Appendix: Selection rules for two-phonon overtones

Premises and notation

The phonons are those of a harmonic crystal with real force constants and periodic boundary conditions. Light couples to them through the electric dipole moment (infrared absorption) and a symmetric polarisability tensor (Raman scattering), both expanded to second order in the displacements. The photon wave vector is set to zero. A transition from the invariant ground state is called allowed if the final states contain a representation carried by the coupling operator. In the cubic group Oh the dipole carries T1u and the polarisability A1g + Eg + T2g.

The sign ≡ means equality up to a reciprocal-lattice vector. The d modes of one frequency at wave vector k span a space V(k). The spaces belonging to the stars of k and −k together form a level. Accidental degeneracy is excluded, so the real displacement patterns of a level carry a representation D of the space group that is irreducible over the real numbers. An overtone has both phonons in the same level.

Problem 1. Find the character of the overtone states, and select those that can couple to light.

Solution. For a space-group operation g, choose modes that diagonalise D(g), with eigenvalues λᵢ and creation operators cᵢ†. These operators commute, so the states cᵢ†cⱼ†|0⟩ with i ≤ j form a basis. They span the symmetrised square of D, and g multiplies each by λᵢλⱼ. Since χ(g) = Σλᵢ and χ(g²) = Σλᵢ², the sum of λᵢλⱼ over i ≤ j is

χ₂(g) = [χ(g)² + χ(g²)]/2.  (1)

A lattice translation R multiplies a pair with wave vectors k and k′ by exp[−i(k + k′)·R]. Dipole and polarisability are invariant under translations, so coupling requires k′ ≡ −k. On these pair states the translations act as the identity, and the states carry a representation of the point group.

Problem 2. Show that every overtone is Raman allowed.

Solution. In real normal coordinates Qᵢ the matrices D are orthogonal. An overtone state ΣSᵢⱼcᵢ†cⱼ†|0⟩, with S symmetric, is invariant if DSDᵀ = S, that is, if S commutes with every D(g). The unit matrix does so. Conversely, the real and imaginary parts of any such S are real symmetric matrices with invariant eigenspaces, and irreducibility makes each a multiple of the unit matrix.

The symmetrised square therefore contains the identity representation once. The trace of the polarisability is also invariant and may contain a term proportional to ΣQᵢ². Every overtone is thus Raman allowed, in a crystal of point group Oh through A1g.

Problem 3. The crystal has an inversion P, with P² = 1. Count the odd states of one pair (k, −k).

Solution. If k and −k are inequivalent, take a basis eμ of V(k) and the basis Peμ of V(−k). Let |μ,ν⟩ have one phonon in eμ and one in Peν. Inversion exchanges the two spaces and the creation operators commute, so

P|μ,ν⟩ = |ν,μ⟩.

There are d(d + 1)/2 even and d(d − 1)/2 odd states. If k ≡ −k, then P acts within V(k), with d₊ even and d₋ odd modes. An odd pair takes one mode of each kind, giving d₊d₋ odd states.

For d = 1 both counts vanish. The dipole is odd, so the overtone of a nondegenerate branch of a centrosymmetric crystal is infrared forbidden. For degenerate branches any odd states must be examined separately.

Problem 4. Take a face-centred cubic lattice of cube edge a and point group Oh. Obtain the representation of a whole star from that of one pair at the points Γ = 0, X = (2π/a)(0, 0, 1), L = (π/a)(1, 1, 1) and W = (2π/a)(1, 0, 1/2).

Solution. Here k ≡ −k at Γ, X and L, but not at W. The subgroup H that maps the pair (k, −k) onto itself is Oh at Γ, D3d at L, and D4h about z at X and W. Its cosets generate the other pairs of the star, so the full representation is induced from H. By Frobenius reciprocity, an irreducible representation of H contributes each representation of Oh as often as it occurs in the restriction of the latter to H.

Write representations of H in lower case, with b1 even under the twofold rotation C₂x about x. Restriction keeps the parity and gives

D4h: A1 → a1, A2 → b1, E → a1 + b1, T1 → a2 + e, T2 → b2 + e;
D3d: A1 → a1, A2 → a2, E → e, T1 → a2 + e, T2 → a1 + e.  (2)

Hence T1u occurs at X, L or W if and only if the pair states contain a2u or eu.

Problem 5. Reduce the overtones of the diamond structure at Γ, L and X.

Solution. Put atoms at the lattice points R and at R + τ, with τ = (a/4)(1, 1, 1). Their displacements are u exp(ik·R) and v exp(ik·R), and indices 1, 2, 3 denote x, y, z. The space group is generated by the translations, the site group Td about the origin, and P: r → τ − r. An element g of Td that fixes k acts as

(u, v) → (gu, exp[−ik·(gτ − τ)] gv).  (3)

For k ≡ −k, inversion acts as (u, v) → (−v, −u).

At Γ the optical modes have v = −u and form T2g. On the classes E, C₃, C₄², C₄, C₂′ the characters are χ(g) = (3, 0, −1, −1, 1) and χ(g²) = (3, 0, 3, −1, 3). Equation (1) gives (6, 0, 2, 0, 2), with even parity:

Γ, optical: A1g + Eg + T2g.  (4)

At L the subgroup C3v leaves τ fixed, so the phase in (3) is 1. The modes have v = ±u and form two longitudinal singlets and two transverse doublets, each of definite parity. All their overtones are even. A singlet gives a1g. A doublet has χ = (2, −1, 0) on E, C₃, C₂′, so χ₂ = (3, 0, 1), which is a1g + eg. By (2),

L, longitudinal: A1g + T2g;
L, transverse: A1g + Eg + T1g + 2T2g.  (5)

At X the site operations form D2d, and the phase in (3) equals g₃₃. Let σ exchange the x and y components. The transverse patterns with v = ησu, η = ±1, form two doublets. On (u₁, u₂), an element g acts by its xy block and P acts as −ησ. The product of P and the mirror x ↔ y acts as −η, so the doublets are inequivalent and are normal modes for any force constants.

The pair states transform like the quadratic forms in the amplitudes. The forms u₁² + u₂² and u₁u₂ are even and belong to a1g and b2g. The form u₁² − u₂² is odd under P and under the fourfold rotoreflection S₄ about z, and even under C₂x, so it is a1u.

On the longitudinal doublet, g sends (u₃, v₃) to (g₃₃u₃, v₃). The forms u₃² + v₃², u₃v₃ and u₃² − v₃² belong to a1g, b2g and b1u. By (2),

X, transverse: A1g + Eg + T2g + A1u + Eu;
X, longitudinal: A1g + Eg + T2g + A2u + Eu.  (6)

Odd states occur at X, but none belongs to T1u.

Problem 6. Reduce the overtones of diamond at W.

Solution. The operation S₄, its square C₂z and the glide m = PC₂x fix W. The products C₂zP and PC₂z differ by the translation C₂zτ − τ = −(a/2)(1, 1, 0), whose phase at W is −1. Hence m and C₂z anticommute on V(W). The glide exchanges the eigenspaces C₂z = ±1, and d is even. The model of Problem 8 has three doublets at W, so symmetry forces no higher degeneracy. On a doublet m is traceless, and S₄ has one real and one imaginary eigenvalue.

Since V(−W) is the complex conjugate of V(W), on the four pair states S₄ has eigenvalues 1, 1, i, −i and m has trace zero. By Problem 3, one of the four states is odd. The eigenvalues ±i belong to a two-dimensional representation, which must therefore be even, eg. A third state is a1g by Problem 2.

The remaining state is the odd one, and it is invariant under S₄. Because m has trace 1 on a1g and 0 on eg, this state changes sign under m. It is thus even under C₂x and belongs to b1u. By (2),

W: A1g + Eg + T1g + T2g + A2u + Eu.  (7)

Equations (4) to (7) contain no T1u.

Problem 7. Show that rocksalt overtones at Γ, X, L and W contain no T1u.

Solution. Take the origin on an atom, where P commutes with all point operations. At Γ, X and L the translations act on V(k) as ±1, so P commutes with the whole group of k. Irreducibility makes P equal to +1 or −1 on V(k), and the count d₊d₋ of Problem 3 vanishes.

At W the point operations that fix k form D2d, whose irreducible representations are real with d = 1 or 2. Singlets have even overtones. For a doublet, eμ and Peμ transform by the same matrices, so the odd state |1,2⟩ − |2,1⟩ is multiplied by their determinant. For S₄ this is i(−i) = 1, whereas a2u changes sign under S₄. A single state cannot form eu, so T1u is absent.

Problem 8. Find the transverse frequencies of the following model of silicon. Atoms of mass M occupy the diamond structure, with bonds (a/4)s for s = (1, 1, 1), (1, −1, −1), (−1, 1, −1), (−1, −1, 1). A bond whose ends have relative displacement w stores the energy wᵀK(s)w/2, where

K(s) = f[(1 − ρ)I + ρssᵀ],

I is the unit matrix, f > 0 and 0 < ρ < 1.

Solution. The four matrices K(s) sum to 4fI, so the equations of motion are

Mω²u = 4fu − Fv,  Mω²v = 4fv − F†u,
F = Σ K(s) exp[ik·(as/4 − τ)].

Thus Mω² equals 4f plus or minus a singular value of F.

At Γ, F = 4fI, and the optical modes have Mω² = 8f.

At X the four phases are 1, −1, −1, 1, and the nonzero elements are F₁₂ = F₂₁ = 4fρ. At W the phases are 1, −i, i, −1, and the nonzero elements are F₁₃ = F₃₁ = 2fρ(1 + i) and F₂₃ = F₃₂ = 2fρ(1 − i). At both points the singular values are 4fρ, 4fρ and 0, giving three doublets with Mω² = 4f(1 − ρ), 4f and 4f(1 + ρ).

At L the phases are 1, −1, −1, −1, so F = 2f[(1 − ρ)I + ρssᵀ] − 4fI with s = (1, 1, 1). On transverse vectors this is −2f(1 + ρ), giving Mω² = 2f(1 − ρ) and 2f(3 + ρ).

Call the lowest doublet at each of these points TA and the highest TO. With wavenumbers ν = ω/(2πc), and ν₀ the optical value at Γ,

X and W: ν(TA) = ν₀√[(1 − ρ)/2],  ν(TO) = ν₀√[(1 + ρ)/2];
L: ν(TA) = ν₀√[(1 − ρ)/4],  ν(TO) = ν₀√[(3 + ρ)/4].  (8)

Problem 9. Give the positions, activities and temperature factors of the 2TA and 2TO overtones of silicon at these points. Use ν₀ = 517 cm⁻¹ (compiled value at 300 K, Ioffe Institute) and an assumed model parameter ρ = 0.8.

Solution. An overtone lies at 2ν. At Γ this gives 2TO at 1034 cm⁻¹, with the content (4), independently of ρ. The other positions follow from (8) and are those of the model:

L: 2TA at 231 cm⁻¹ and 2TO at 1008 cm⁻¹, with the transverse content (5).
X: 2TA at 327 cm⁻¹ and 2TO at 981 cm⁻¹, with the transverse content (6).
W: the same positions as at X, with the content (7).

The activities follow from the diamond structure and do not depend on ρ. The A1g polarisability is a multiple of I, that of Eg is diagonal and traceless, and that of T2g is off-diagonal. For light along z, incident and scattered polarisations (x, x) therefore select A1g + Eg. The pair (x, y) selects T2g, and the pair along [1, 1, 0] and [1, −1, 0] selects Eg. Each listed overtone contains all three representations and is allowed in all three geometries. Its A1g part vanishes for crossed polarisations.

At temperature T the mean occupation is n = 1/[exp(hcν/kT) − 1], where k in this formula is Boltzmann's constant. Creating one phonon in each of two oscillators carries the factor (n + 1)². Creating both in one oscillator of occupation N carries (N + 1)(N + 2), whose thermal average is 2(n + 1)². At zero temperature n vanishes. For fixed frequencies and couplings, the Stokes strength is thus (n + 1)² times its zero-temperature value. At 300 K the model gives 3.39 for 2TA and 1.22 for 2TO at X.

The 2TA overtones gain strength on heating much faster than 2TO, as the plot of $(n+1)^2$ against $T$ shows for fixed ν₀ = 517 cm⁻¹ and ρ = 0.8. All curves start at 1, and the lower the phonon frequency, the earlier they rise. The factor is therefore largest for 2TA at L, where it reaches 5.52 at 300 K.

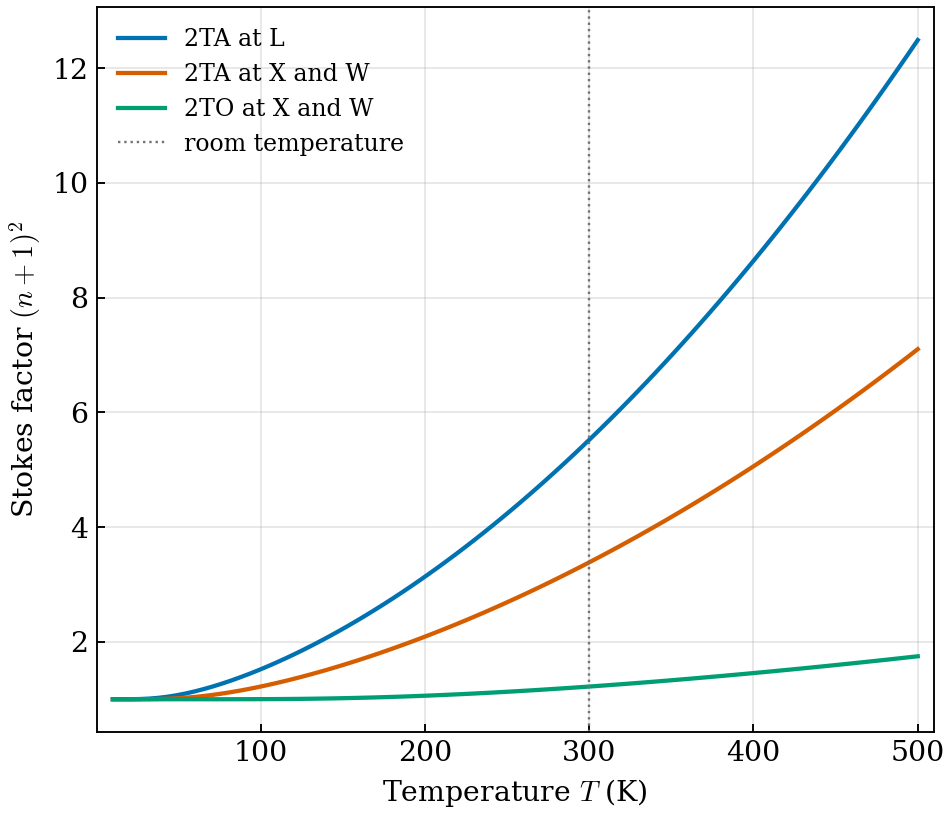

Two phonons from different branches form a combination. At a general k, inversion exchanges the two ways of assigning the branches to k and −k, so one of the two resulting states is odd. There H consists of the identity and P, and the odd state induces T1u. Combinations of two different transverse branches can therefore absorb. The true 2TA and 2TO overtones of silicon, at Γ, X, L and W and wherever the branch is nondegenerate, are Raman allowed and infrared forbidden.